Inverse problem: branching and loss rates from a silane pocket at threshold

Model
- A silane-air pocket, radius R, sits in silane-rich gas that scavenges radicals.
- Premises: gas at rest, fixed composition and temperature, sharp boundary, unbounded surroundings, spherical symmetry, kinetics linear in the radical density n, no radical source besides branching.
- Net branching rate f > 0 inside, loss rate k > 0 outside, diffusivity D in both.

Data (made for the exercise, rounded; ± is one standard uncertainty, errors independent)
- D = 0.20 ± 0.01 cm²/s
- Critical radius Rc = 0.98 ± 0.01 mm
- At R = Rc, density ratio ρ = n(r₁)/n(r₂) = 3.87 ± 0.08, with r₁ = 1.2 mm and r₂ = 1.8 mm from the centre, taken as exact

Task: find f and k with their uncertainties.

1. Threshold
Put n = u(r) exp(σt)/r. Then
inside: D u″ = −(f − σ)u
outside: D u″ = (k + σ)u

For 0 ≤ σ < f, finite n at the centre gives u ∝ sin(qr), q = √((f − σ)/D). Decay at infinity gives u ∝ exp(−κr), κ = √((k + σ)/D). Density and flux are continuous and D is equal on both sides, so u′/u is continuous:
q cot(qR) = −κ

Smallest solution:
R(σ) = √(D/(f − σ)) [π − arctan √((f − σ)/(k + σ))]

Both factors rise with σ, and R → ∞ as σ → f. For σ ≥ f, u′/u is positive inside and negative outside: no match. Hence growth requires R > Rc, with
Rc = R(0) = √(D/f) [π − arctan √(f/k)]

Limits: π√(D/f) for k → ∞, (π/2)√(D/f) for k → 0.

2. Inversion
From here on σ = 0. Outside, n ∝ exp(−κr)/r, so
κ = ln(ρr₁/r₂)/(r₂ − r₁) = 1.58 mm⁻¹
k = Dκ²

Set b = κRc = 1.55 and x = qRc. The matching condition becomes
x cot x = −b, π/2 < x < π

The left side falls from 0 to −∞ on this interval, so the root is unique: x = 2.187. Then
f = Dx²/Rc²

3. Error propagation (first order)
Differentiate x cot x = −b and use cot x = −b/x:
dx/db = x/(x² + b + b²)
g = d ln x/d ln b = b/(x² + b + b²) = 0.177

The ratio ρ enters through κ:
δκ/κ = (δρ/ρ)/[κ(r₂ − r₁)]

Therefore
δk/k = δD/D + 2 δκ/κ
δf/f = δD/D + 2g δκ/κ − 2(1 − g) δRc/Rc

Independent terms add in quadrature. With s for standard uncertainties:
(s_k/k)² = (s_D/D)² + 4(s_κ/κ)²
(s_f/f)² = (s_D/D)² + 4g²(s_κ/κ)² + 4(1 − g)²(s_Rc/Rc)²

Relative inputs: D 5.0 %, κ 2.2 %, Rc 1.0 %.

4. Answer
f = 99.6 ± 5.3 s⁻¹
k = 49.9 ± 3.3 s⁻¹

The two errors are correlated, since D and κ enter both. In the ratio k/f = (b/x)², D cancels:
δ(k/f)/(k/f) = 2(1 − g)(δκ/κ + δRc/Rc)
k/f = 0.501 ± 0.020

Its relative uncertainty, 4.0 %, is below that of f (5.3 %) and of k (6.6 %).

5. Consequence
At the inferred f and the same D, changing k alone moves the critical radius between (π/2)Rc/x = 0.704 mm (no external loss) and πRc/x = 1.41 mm (strong external loss). D cancels here too.

The loss rate k is varied on a logarithmic axis, with f = 99.6 s⁻¹ and D = 0.20 cm²/s held fixed, and the critical radius is plotted between its two limits. The inferred k lies on the steep part of the curve, where the critical radius responds clearly to the external loss; far to either side it hardly changes.

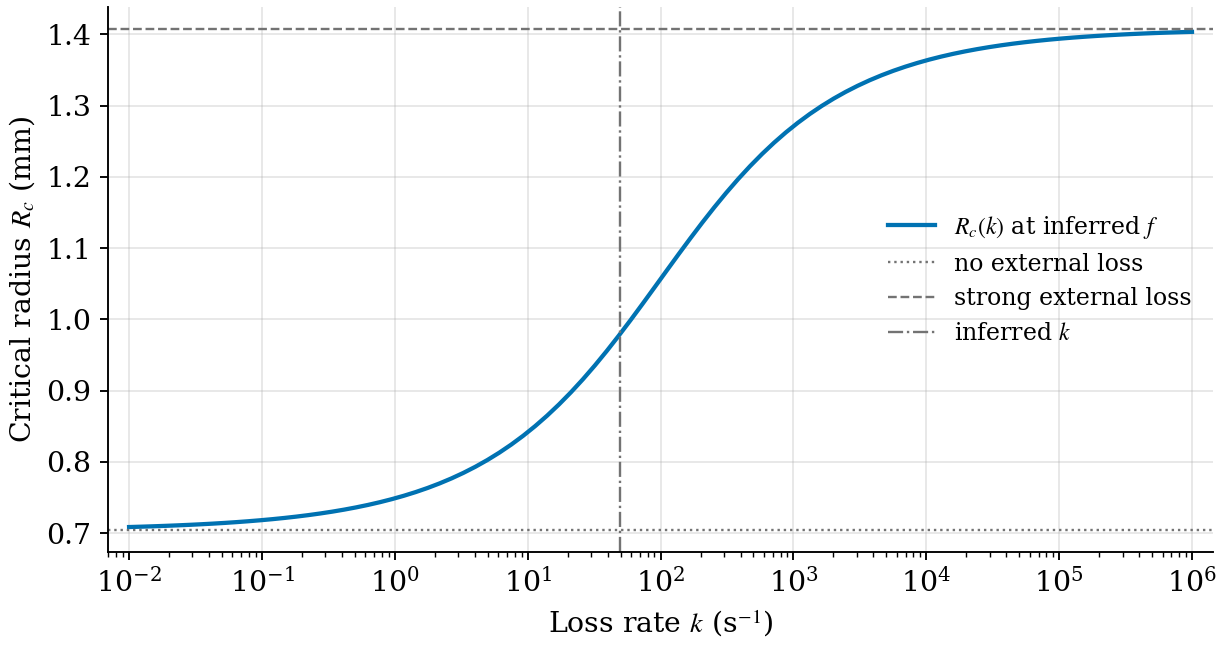

